# Piezoelectric potential of a misfitting spherical inclusion

A sphere that is too large for its cavity strains the surrounding crystal. In a zincblende host the shear part of that strain polarises the crystal. This page derives the resulting potential inside and outside the sphere, and evaluates it for a CdSe dot in ZnSe.

## Premises and conventions

1. A zincblende dot of radius $R$ and volume $V=4\pi R^3/3$ sits coherently in an unbounded zincblende host with the same crystal orientation. The axes $x,y,z$ lie along the cube edges, with the origin at the dot's centre.
2. Freed from the host, the dot would have the strain $e_m\delta_{ij}$ relative to the host lattice. A positive misfit $e_m$ means a dot that is too large.
3. Elasticity is linear and isotropic, with the same bulk modulus $B$, shear modulus $\mu$ and Poisson ratio $\nu$ in dot and host. Tensile stress is positive.
4. The piezoelectric response is linear and has the cubic zincblende form. With the tensor strain $S_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$ in the host,
$$P_x=2e_{14}S_{yz},\qquad P_y=2e_{14}S_{zx},\qquad P_z=2e_{14}S_{xy}.$$
The factor 2 appears because $e_{14}$ multiplies the engineering shear $2S_{yz}$. The dot obeys the same form with its own coefficient and its elastic strain.
5. The displacement field is $\mathbf D=\varepsilon\mathbf E+\mathbf P$ in the host, and the same with permittivity $\varepsilon_d$ in the dot. Here $\mathbf P$ is the strain-induced polarisation alone, and $\mathbf E=-\nabla\varphi$. There is no free charge, and $\varphi\to0$ far away.
6. The electric field does not act back on the strain.

## Step 1: the elastic field

The problem is spherically symmetric, so the displacement is radial, $\mathbf u=u(r)\,\hat{\mathbf r}$. It has no curl, and mechanical equilibrium reduces to $\nabla(\nabla\cdot\mathbf u)=0$, or
$$\frac{d}{dr}\left(\frac{du}{dr}+\frac{2u}{r}\right)=0 .$$
The solutions are $u\propto r$ and $u\propto r^{-2}$. Finiteness at the centre and decay at infinity select
$$u=\frac{A}{R^3}\,r\quad(r<R),\qquad u=\frac{A}{r^2}\quad(r>R),$$
where the common constant $A$ makes $u$ continuous at $r=R$.

The radial stress must also be continuous. In the dot, the elastic strain is the total strain minus the misfit, $(A/R^3-e_m)\delta_{ij}$, so the stress is $3B(A/R^3-e_m)$. Outside, $\nabla\cdot\mathbf u=0$, so the stress is $2\mu\,du/dr=-4\mu A/R^3$ at the surface. Equating the two gives
$$\frac{A}{R^3}=\frac{3B}{3B+4\mu}\,e_m .$$
Inserting $B=2\mu(1+\nu)/[3(1-2\nu)]$ yields
$$A=\frac{1+\nu}{3(1-\nu)}\,e_mR^3=\frac{e_mV}{4\pi}\,\frac{1+\nu}{1-\nu}.$$

## Step 2: polarisation and bound charge

Inside the dot the elastic strain is proportional to $\delta_{ij}$. It has no shear components, so $\mathbf P=0$ there, whatever the dot's piezoelectric coefficient.

Outside, $u_i=Ax_i/r^3$, and differentiation gives
$$S_{ij}=A\left(\frac{\delta_{ij}}{r^3}-\frac{3x_ix_j}{r^5}\right).$$
The off-diagonal components produce
$$\mathbf P=-\frac{6e_{14}A}{r^5}\,(yz,\;zx,\;xy).$$
Since $\partial_x(yz\,r^{-5})=-5xyz\,r^{-7}$, and the other two terms of the divergence are equal to this one, the bound charge density is
$$\rho=-\nabla\cdot\mathbf P=-10\,\varepsilon\Lambda\,\frac{xyz}{r^7},\qquad \Lambda\equiv\frac{9e_{14}A}{\varepsilon}.$$

The polarisation also jumps at the surface. With the angular function $Y=xyz/r^3$, its outer radial component is
$$P_r=\frac{\mathbf r\cdot\mathbf P}{r}=-\frac{18e_{14}A}{r^3}\,Y=-\frac{2\varepsilon\Lambda}{r^3}\,Y .$$
The surface therefore carries the bound sheet charge $P_r^{\rm in}-P_r^{\rm out}=2\varepsilon\Lambda Y/R^3$. Its sign is opposite to that of the volume charge in the same direction.

## Step 3: solving Poisson's equation

Outside the dot, $\nabla\cdot\mathbf D=0$ becomes
$$\nabla^2\varphi=-\frac{\rho}{\varepsilon}=10\Lambda\,\frac{xyz}{r^7}.$$
The polynomial $xyz$ is harmonic and homogeneous of degree 3, so $\mathbf r\cdot\nabla(xyz)=3xyz$. Together with $\nabla^2r^n=n(n+1)r^{n-2}$, the product rule gives
$$\nabla^2(r^n\,xyz)=\big[n(n+1)+6n\big]r^{n-2}xyz=n(n+7)\,r^{n-2}xyz .$$
For $n=-5$ the factor is $-10$, so $-\Lambda\,xyz/r^5$ is a particular solution. The factor vanishes for $n=0$ and $n=-7$. These two values supply the regular solution inside and the decaying solution outside. With dimensionless constants $b$ and $c$,
$$\varphi_{\rm out}=\Lambda\,xyz\left(-\frac1{r^5}+\frac{bR^2}{r^7}\right),\qquad \varphi_{\rm in}=\frac{c\Lambda}{R^5}\,xyz .$$

Two conditions hold at $r=R$.

**Continuity of the potential** gives $b-c=1$.

**Continuity of the radial displacement field** uses $xyz=r^3Y$. On the outer side,
$$D_r=-\varepsilon\,\partial_r\varphi_{\rm out}+P_r=\frac{\varepsilon\Lambda Y}{R^3}\,(-2+4b-2).$$
On the inner side, $D_r=-3\varepsilon_d\,c\Lambda Y/R^3$. Equality requires
$$4b+3\,\frac{\varepsilon_d}{\varepsilon}\,c=4 .$$

Substituting $b=1+c$ leaves $(4+3\varepsilon_d/\varepsilon)\,c=0$. Both permittivities are positive, so $c=0$ and $b=1$. The boundary-value problem has a unique decaying solution, so this is the potential.

## Result

$$\boxed{\;\varphi=0\quad(r<R),\qquad
\varphi=-\frac{9e_{14}e_mV}{4\pi\varepsilon}\,\frac{1+\nu}{1-\nu}\;xyz\left(\frac1{r^5}-\frac{R^2}{r^7}\right)\quad(r>R)\;}$$

- **Inside:** the interior $xyz$ term has zero amplitude. The dot is free of piezoelectric field for any positive $\varepsilon_d$.
- **Far away:** the potential tends to the $xyz/r^5$ term and falls as $1/r^2$ along a fixed direction. The second term is smaller by the factor $(R/r)^2$.
- **Sign:** reversing all three axes changes the sign of both $e_{14}$ and $xyz$, so $\varphi$ at a given physical point is unchanged.

## Check by summing the charges

For $\varepsilon_d=\varepsilon$ the same result follows from Coulomb's law. A charge density $g(s)Y$ of angular degree 3 produces
$$\varphi=\frac{Y}{7\varepsilon}\left[\frac1{r^4}\int_0^r s^5g\,ds+r^3\int_r^\infty\frac{g}{s^2}\,ds\right].$$
Here $g$ consists of the volume part $-10\varepsilon\Lambda/s^4$ for $s>R$ and the sheet $2\varepsilon\Lambda/R^3$ at $s=R$.

For $r<R$ the first integral is zero. The second is
$$\varepsilon\Lambda\left(\frac{2}{R^5}-\int_R^\infty\frac{10}{s^6}\,ds\right)=0,$$
so the sheet and the volume charge cancel inside the dot.

For $r>R$ the sum is
$$\varphi=\frac{\Lambda Y}{7}\left[\frac{2R^2-5(r^2-R^2)}{r^4}-\frac{2}{r^2}\right]=-\Lambda Y\left(\frac1{r^2}-\frac{R^2}{r^4}\right),$$
which is the boxed expression.

## Where the potential is largest

On a sphere of fixed $r$, the inequality of arithmetic and geometric means gives $x^2y^2z^2\le(r^2/3)^3$. Hence $|Y|\le1/(3\sqrt3)$, with equality along the eight $\langle111\rangle$ directions.

The radial factor $1/r^2-R^2/r^4$ is zero at $r=R$ and at infinity, and positive between. Its derivative $-2/r^3+4R^2/r^5$ vanishes at $r=\sqrt2\,R$, where the factor equals $1/(4R^2)$. The largest magnitude is therefore
$$|\varphi|_{\max}=\frac{|\Lambda|}{12\sqrt3\,R^2}=\frac{|e_{14}e_m|\,R}{4\sqrt3\,\varepsilon}\,\frac{1+\nu}{1-\nu}.$$
At fixed misfit it grows in proportion to the radius.

## Illustration: a CdSe dot in ZnSe

Take a zincblende CdSe dot of radius 3 nm in ZnSe, with an assumed host coefficient $e_{14}$ = 0.05 C/m².

**Misfit.** The compiled CdSe lattice constants are for wurtzite: $a_w$ = 4.2985 Å and $c_w$ = 7.0152 Å (PVEducation). The model assumes the same volume per formula unit in zincblende CdSe. The wurtzite cell, of volume $\tfrac{\sqrt3}{2}a_w^2c_w$, holds two formula units, and the cubic cell holds four. Hence
$$a_{\rm CdSe}=\left(\sqrt3\,a_w^2c_w\right)^{1/3},$$
which is 6.078 Å. With $a_{\rm ZnSe}$ = 5.6676 Å (Albrecht 1997), the misfit $e_m=a_{\rm CdSe}/a_{\rm ZnSe}-1$ is 0.0724.

**Elasticity.** The compiled ZnSe constants are $C_{11}$ = 85.9 GPa, $C_{12}$ = 50.6 GPa and $C_{44}$ = 40.6 GPa (Oses 2018). The isotropic model takes the bulk modulus and the Voigt average of the shear modulus from them:
$$B=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3B-2\mu}{2(3B+\mu)} .$$
These give $B$ = 62.4 GPa, $\mu$ = 31.4 GPa and $\nu$ = 0.284. By premise 3 the dot has the same moduli.

**Permittivity.** The model sets $\varepsilon/\varepsilon_0$ to the compiled static value of ZnSe, 9.1 (Palmer 2008). No value is needed for the dot, because $\varepsilon_d$ has dropped out.

**Potential.** The constant $\Lambda$ is 6.53 V nm². Along $[111]$ the boxed formula gives:

| $r/R$ | $r$ (nm) | $\varphi$ (V) | $xyz/r^5$ term alone (V) |
|---|---|---|---|
| $\sqrt2$ | 4.24 | −0.0349 | −0.0698 |
| 2 | 6.00 | −0.0262 | −0.0349 |
| 4 | 12.0 | −0.00818 | −0.00872 |

The first row is the extremum. There the potential energy $-q\varphi$ of an electron, with $q$ the elementary charge, is raised by 34.9 meV. At the opposite point, along $[\bar1\bar1\bar1]$, it is lowered by the same amount. Inside the dot the shift is zero.

From zero at the dot's surface, the full potential drops to its extremum at $r=\sqrt2\,R$ and then approaches the $xyz/r^5$ term, which on its own is far too strong near the surface. The curves show both along $[111]$ outside the dot, with $R$ = 3 nm, $e_{14}$ = 0.05 C/m², $e_m$ = 0.0724, $\nu$ = 0.284 and $\varepsilon/\varepsilon_0$ = 9.1 held fixed.

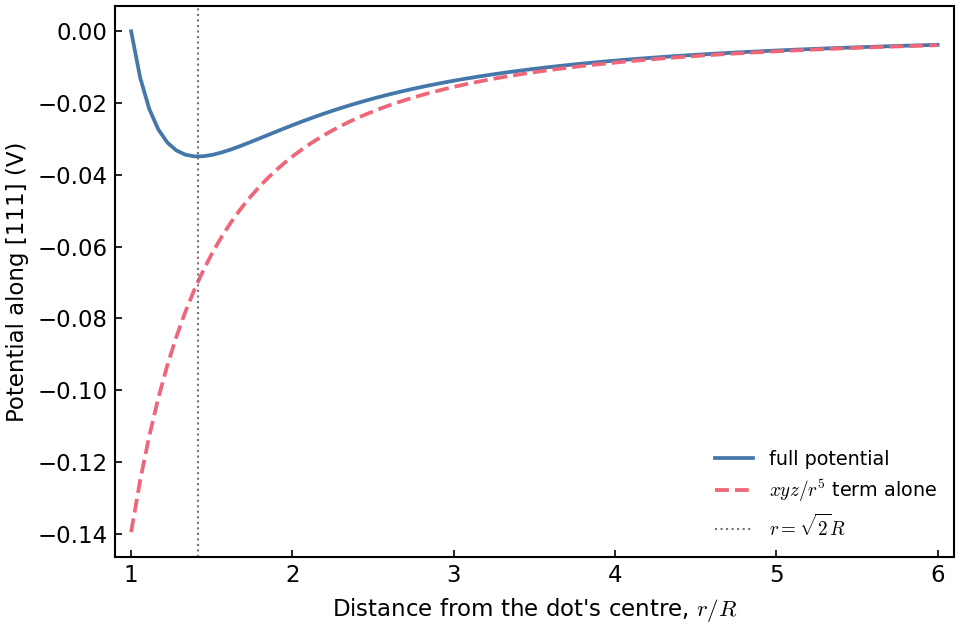

